\section*{Predicting how a liquid-crystal pixel settles}

A projector pixel consists of a transistor, a liquid-crystal cell of capacitance $C$ and a storage capacitor $C_s$. Once per frame the transistor connects the pixel to its data voltage and then isolates it. The liquid crystal turns after isolation, its capacitance changes, and the pixel voltage moves away from the value just written. This guide finds how much of a voltage error survives each frame, and then changes the pixel in five ways. At each \emph{Predict} mark, commit to a sign and a rough size before you read on.

\subsection*{1. One frame at a time}

The derivation uses these premises and conventions.

\begin{itemize}
\item The two capacitors are in parallel, with the same reference potential. $C_s$ is constant.
\item The drive has constant magnitude $V$. Its polarity may alternate, because the director responds to the magnitude of the voltage. All voltages and charges below are magnitudes.
\item Addressing brings the pixel fully to $V$ in a time so short that the director stays still.
\item The isolated pixel keeps its charge, and the director reaches equilibrium before the next addressing.
\item $C(V)$ is the equilibrium capacitance, defined as charge divided by voltage. It is smooth, and $C'=dC/dV$ is positive at the drive voltage and nowhere negative.
\end{itemize}

Let $V_n$ be the voltage at the end of frame $n$. The director is then in equilibrium at $V_n$, so the cell has capacitance $C(V_n)$.

\paragraph{Predict.} The transistor now writes $V$. Which capacitance sets the charge: $C(V)$ or $C(V_n)$?

\paragraph{Check.} The director has had no time to move, so it is $C(V_n)$. The charge written is $V[C_s+C(V_n)]$. It stays fixed while the director relaxes to the new voltage $V_{n+1}$, which gives
\begin{equation}
V_{n+1}\,[C_s+C(V_{n+1})]=V\,[C_s+C(V_n)].
\label{eq:map}
\end{equation}
The left side increases with $V_{n+1}$, so the next voltage is unique. Setting $V_n=V$ gives $V_{n+1}=V$: the drive voltage is the steady state.

Now write $V_n=V+\delta_n$ and keep first-order terms. The left side changes by $(C_s+C+VC')\,\delta_{n+1}$ and the right side by $VC'\,\delta_n$, with $C$ and $C'$ taken at $V$. Hence
\begin{equation}
\delta_{n+1}=r\,\delta_n,\qquad
r=\frac{VC'}{C_s+C+VC'} .
\label{eq:r}
\end{equation}
Since $0<r<1$, a small error keeps its sign and shrinks in every frame. A small $r$ means fast convergence.

The abbreviation $D=VC'$ makes predictions easier. $D$ is a capacitance that measures how strongly the cell responds to a relative change of voltage. Inverting \eqref{eq:r} gives
\begin{equation}
\frac1r=1+\frac{C_s+C}{D}.
\label{eq:inv}
\end{equation}
Whatever raises $C_s+C$ relative to $D$ speeds up convergence.

\subsection*{2. A model pixel}

All parameters of the following pixel are assumed. It is a square of side 10 $\mu$m with a cell gap $d=$ 1.5 $\mu$m and $C_s=$ 5 fF. Its capacitance curve is
\begin{equation}
C(V)=G\left[\varepsilon_1+(\varepsilon_2-\varepsilon_1)\frac{u}{1+u}\right],
\quad u=\left(\frac{V}{V_h}\right)^4,
\quad G=\frac{\varepsilon_0A}{d},
\label{eq:model}
\end{equation}
where $A$ is the pixel area, $\varepsilon_1=$ 4 and $\varepsilon_2=$ 11 are the limiting relative permittivities, and $V_h=$ 2 V is the voltage halfway between the limits. Because $V\,du/dV=4u$, differentiation gives
\begin{equation}
D=G(\varepsilon_2-\varepsilon_1)\frac{4u}{(1+u)^2}.
\label{eq:D}
\end{equation}

The starting drive is $V=$ 2 V, so $u=1$. Then $C=$ 4.43 fF and $D=$ 4.13 fF. The storage capacitance is smaller than $C+D$, and \eqref{eq:r} gives
\[
r=0.305.
\]

To test this against the full charge balance, start with an error of 50 mV. Solving \eqref{eq:map} numerically leaves 15.0 mV after one frame; the linear law \eqref{eq:r} gives 15.2 mV.

\subsection*{3. First change: double the storage capacitance}

$C_s$ rises from 5 to 10 fF. Everything else stays as it was.

\paragraph{Predict.} Does $r$ rise or fall? Does it change by a factor of two, by more, or by less?

\paragraph{Reason.} A larger fixed capacitor holds the voltage more firmly while the cell capacitance changes, so $r$ falls. For the size, look at the denominator of \eqref{eq:r}. Doubling one of its three positive terms does not double the sum. The numerator is unchanged, so $r$ falls by less than a factor of two.

\paragraph{Calculate.} By \eqref{eq:inv}, $1/r$ rises by
\begin{equation}
\Delta\!\left(\frac1r\right)=\frac{\Delta C_s}{D}=1.21,
\end{equation}
from 3.28 to 4.49. The new ratio is $r=$ 0.223, which is 0.731 times the old one.

\subsection*{4. Second change: make the cell thinner}

The gap shrinks from 1.5 to 1 $\mu$m, with the same drive voltage, pixel area and storage capacitor.

\paragraph{Predict.} Suppose that the thinner cell also relaxes faster. Does the error now shrink more in each frame?

\paragraph{Reason.} Relaxation was already complete, and its speed does not appear in $r$. What matters is how the capacitances scale. Let the director angle $\theta$ be fixed at both plates, let the director turn in one plane, and let $\zeta=z/d$ be the scaled depth. At fixed voltage the free energy per area is
\begin{equation}
\frac{\mathcal F}{A}=\frac1d\left[\int_0^1\frac{K(\theta)}{2}
\left(\frac{d\theta}{d\zeta}\right)^2d\zeta
-\frac{\varepsilon_0V^2}{2\int_0^1 d\zeta/\varepsilon(\theta)}\right],
\end{equation}
with elastic coefficient $K(\theta)$ and relative permittivity $\varepsilon(\theta)$ along the cell normal. The gap enters through the common factor $1/d$, so the equilibrium profile $\theta(\zeta)$ at a given voltage does not depend on $d$. Thus $C$ and $D$ both scale as $1/d$, as \eqref{eq:model} has it.

The ratio $C/D$ is therefore unchanged, while $C_s/D$ falls in proportion to $d$. By \eqref{eq:inv}, $1/r$ falls and $r$ \emph{rises}: the thinner cell forgets less of its error per frame. There is also a ceiling. Even if $C_s/D$ went to zero, $r$ would reach no more than $D/(C+D)$.

\paragraph{Calculate.} With the starting values of $C$ and $D$ on the right,
\begin{equation}
\frac1{r_{\rm thin}}=1+\frac{C}{D}+\frac{d_{\rm thin}}{d}\,\frac{C_s}{D}
=2.88.
\end{equation}
Hence $r$ rises from 0.305 to 0.347. The ceiling is 0.483.

\paragraph{A quick variation.} Return to the original gap and shrink the pixel side to 8 $\mu$m, reducing $C_s$ in proportion to the area. What happens to $r$? All three capacitances in \eqref{eq:r} acquire the same factor, which cancels. The ratio stays at 0.305.

\subsection*{5. Third change: move the drive voltage}

Restore the original pixel and raise the drive from 2 to 3 V. The error is now measured from the new drive voltage.

\paragraph{Predict.} The factor $V$ in the numerator of $r$ gets larger. Does $r$ get larger too?

\paragraph{Reason.} The quantity to watch is the whole product $D=VC'$. In \eqref{eq:D} it is largest at $u=1$, which is the starting point. Moving up in voltage lowers $D$, while $C$ rises. Both effects increase $(C_s+C)/D$, so $r$ falls.

\paragraph{Calculate.} At the higher drive $C=$ 5.81 fF and $D=$ 2.28 fF. These give $r=$ 0.174, compared with 0.305 at the start.

\paragraph{Predict again.} Lower the drive by the same factor instead, to 1.33 V. Is the result higher or lower than the one just found?

\paragraph{Reason.} Replacing $u$ by $1/u$ leaves \eqref{eq:D} unchanged, so $D$ is the same at both voltages. But $C$ is smaller at the lower one, so its $r$ must be larger.

\paragraph{Calculate.} The result is $r=$ 0.221. It is above the value for the raised drive and below the starting value.

Large steps in both directions therefore reduce $r$. Is the starting point then the worst case? Test a very small step. Since $dC/d\ln V=D$, differentiating $r=D/(C_s+C+D)$ at the maximum of $D$, where $dD=0$, gives
\begin{equation}
\frac{dr}{d\ln V}=-\frac{D^2}{(C_s+C+D)^2}=-r^2 .
\end{equation}
The slope is negative, so a slight reduction of the drive makes $r$ larger. The worst case lies below $V_h$.

To locate it, set $a=C_s+G\varepsilon_1$ and $b=C_s+G\varepsilon_2$. Then $C_s+C=(a+bu)/(1+u)$, and
\begin{equation}
\frac{D}{C_s+C}=\frac{4(b-a)}{a+b+a/u+bu}.
\end{equation}
The sum $a/u+bu$ is smallest at $u=\sqrt{a/b}$, where it equals $2\sqrt{ab}$. Since $r$ increases with $D/(C_s+C)$, its maximum is at
\begin{equation}
V_*=V_h\left(\frac ab\right)^{1/8},\qquad
\frac{r_*}{1-r_*}=4\,\frac{\sqrt b-\sqrt a}{\sqrt b+\sqrt a}.
\end{equation}
For the model pixel $V_*=$ 1.89 V and $r_*=$ 0.307.

Moving the drive voltage takes $r$ along the plotted curve, with the gap held at 1.5 $\mu$m and the storage capacitance at 5 fF. The points are the three drives calculated above, and the vertical line marks $V_*$. The starting point sits just to the right of a broad maximum, which is why large steps in both directions reduce $r$ while a slight reduction of the drive raises it.

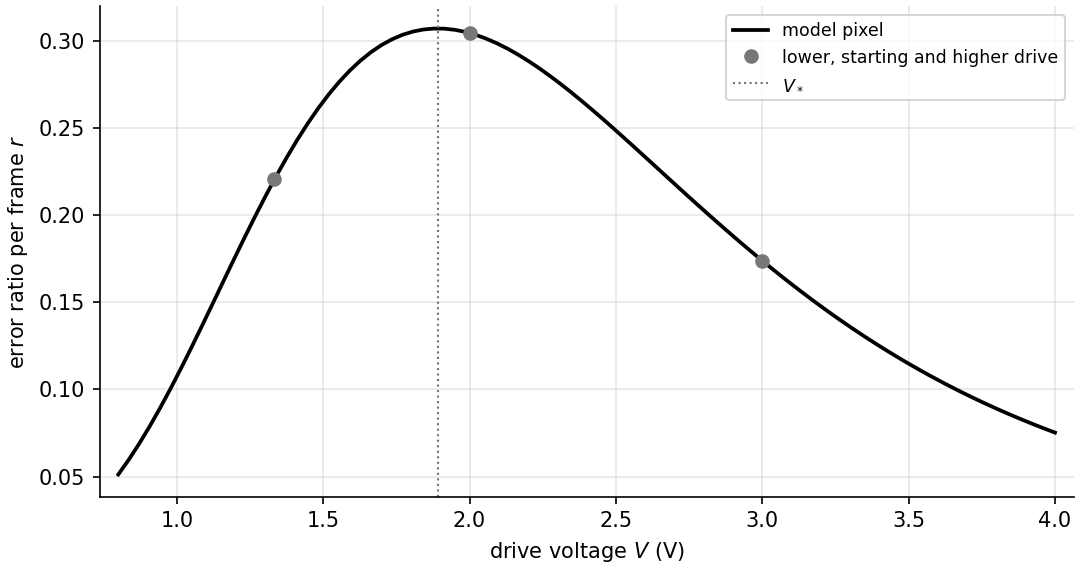

\subsection*{6. Compare the changes}

Three frames multiply a small error by $r^3$. The table lists the fraction that remains.

\begin{center}
\begin{tabular}{lcc}
\hline
Pixel & $r$ & Error left after 3 frames (\%)\\
\hline
Starting pixel & 0.305 & 2.83\\
Larger $C_s$ & 0.223 & 1.10\\
Thinner cell & 0.347 & 4.19\\
Area and $C_s$ scaled together & 0.305 & 2.83\\
Higher drive & 0.174 & 0.526\\
Lower drive & 0.221 & 1.07\\
\hline
\end{tabular}
\end{center}

\subsection*{7. Last change: shorten the frame}

Restore the starting pixel once more. Its frame time $T$ is cut from an assumed 4 ms to 1 ms.

\paragraph{Predict.} If relaxation were still complete, what would happen to $r$, and to the time needed for a given reduction of the error?

\paragraph{Check.} $r$ contains no time, so it would stay the same. The number of frames would stay the same as well, and the elapsed time would fall in proportion to $T$.

Now let relaxation be incomplete. Describe the director by a state voltage $x$, the voltage at which its present state would be in equilibrium. The cell capacitance is then $C(x)$. Assume that $x$ follows the actual pixel voltage $v$ with a time constant $\tau=$ 1 ms:
\begin{equation}
\tau\frac{dx}{dt}=v-x .
\end{equation}

\paragraph{Predict.} Will the error in $x$ be multiplied by more or by less than $r$ in a short frame?

\paragraph{Reason.} Just after addressing, $v=V$, and the state error starts to decay from its old value towards the fraction $r$ of that value. If the frame ends early, more of the error is left. The ratio per frame is larger than $r$. Yet the correct voltage is also written more often, so the error after a given elapsed time needs a calculation.

\paragraph{Calculate.} Let $x=V+\delta$, with $\delta=\delta_n$ at the start of the frame. Charge conservation reads $v[C_s+C(x)]=V[C_s+C(V+\delta_n)]$. To first order,
\begin{equation}
v-V=g(\delta_n-\delta),\qquad g=\frac{D}{C_s+C}=\frac{r}{1-r}.
\end{equation}
The equation of motion becomes $\tau\,d\delta/dt=-(1+g)\delta+g\delta_n$. Since $1+g=1/(1-r)$, its solution at time $T$ is
\begin{equation}
\frac{\delta_{n+1}}{\delta_n}=\rho(T)
=r+(1-r)\exp\!\left[-\frac{T}{(1-r)\tau}\right].
\label{eq:rho}
\end{equation}
For $T\gg\tau$ the exponential vanishes and \eqref{eq:r} returns.

The long frame gives $\rho=$ 0.307, and the short one gives $\rho=$ 0.470. Each short frame removes a smaller fraction of the error. But four short frames fit into one long frame, and together they leave the fraction
\begin{equation}
\rho(T_{\rm short})^4=0.0487.
\end{equation}
This is below the 0.307 left by the single long frame. Shortening the frame worsens convergence per frame and improves it per unit of time.

\paragraph{One more prediction.} What happens at a fixed elapsed time $t$ as $T$ goes to zero, with addressing still short compared with $T$? Expanding \eqref{eq:rho} gives $\rho=1-T/\tau+\dots$, and $t/T$ frames then leave the fraction $e^{-t/\tau}$. The capacitances have dropped out: a pixel rewritten often enough relaxes as if its voltage were held at $V$ throughout.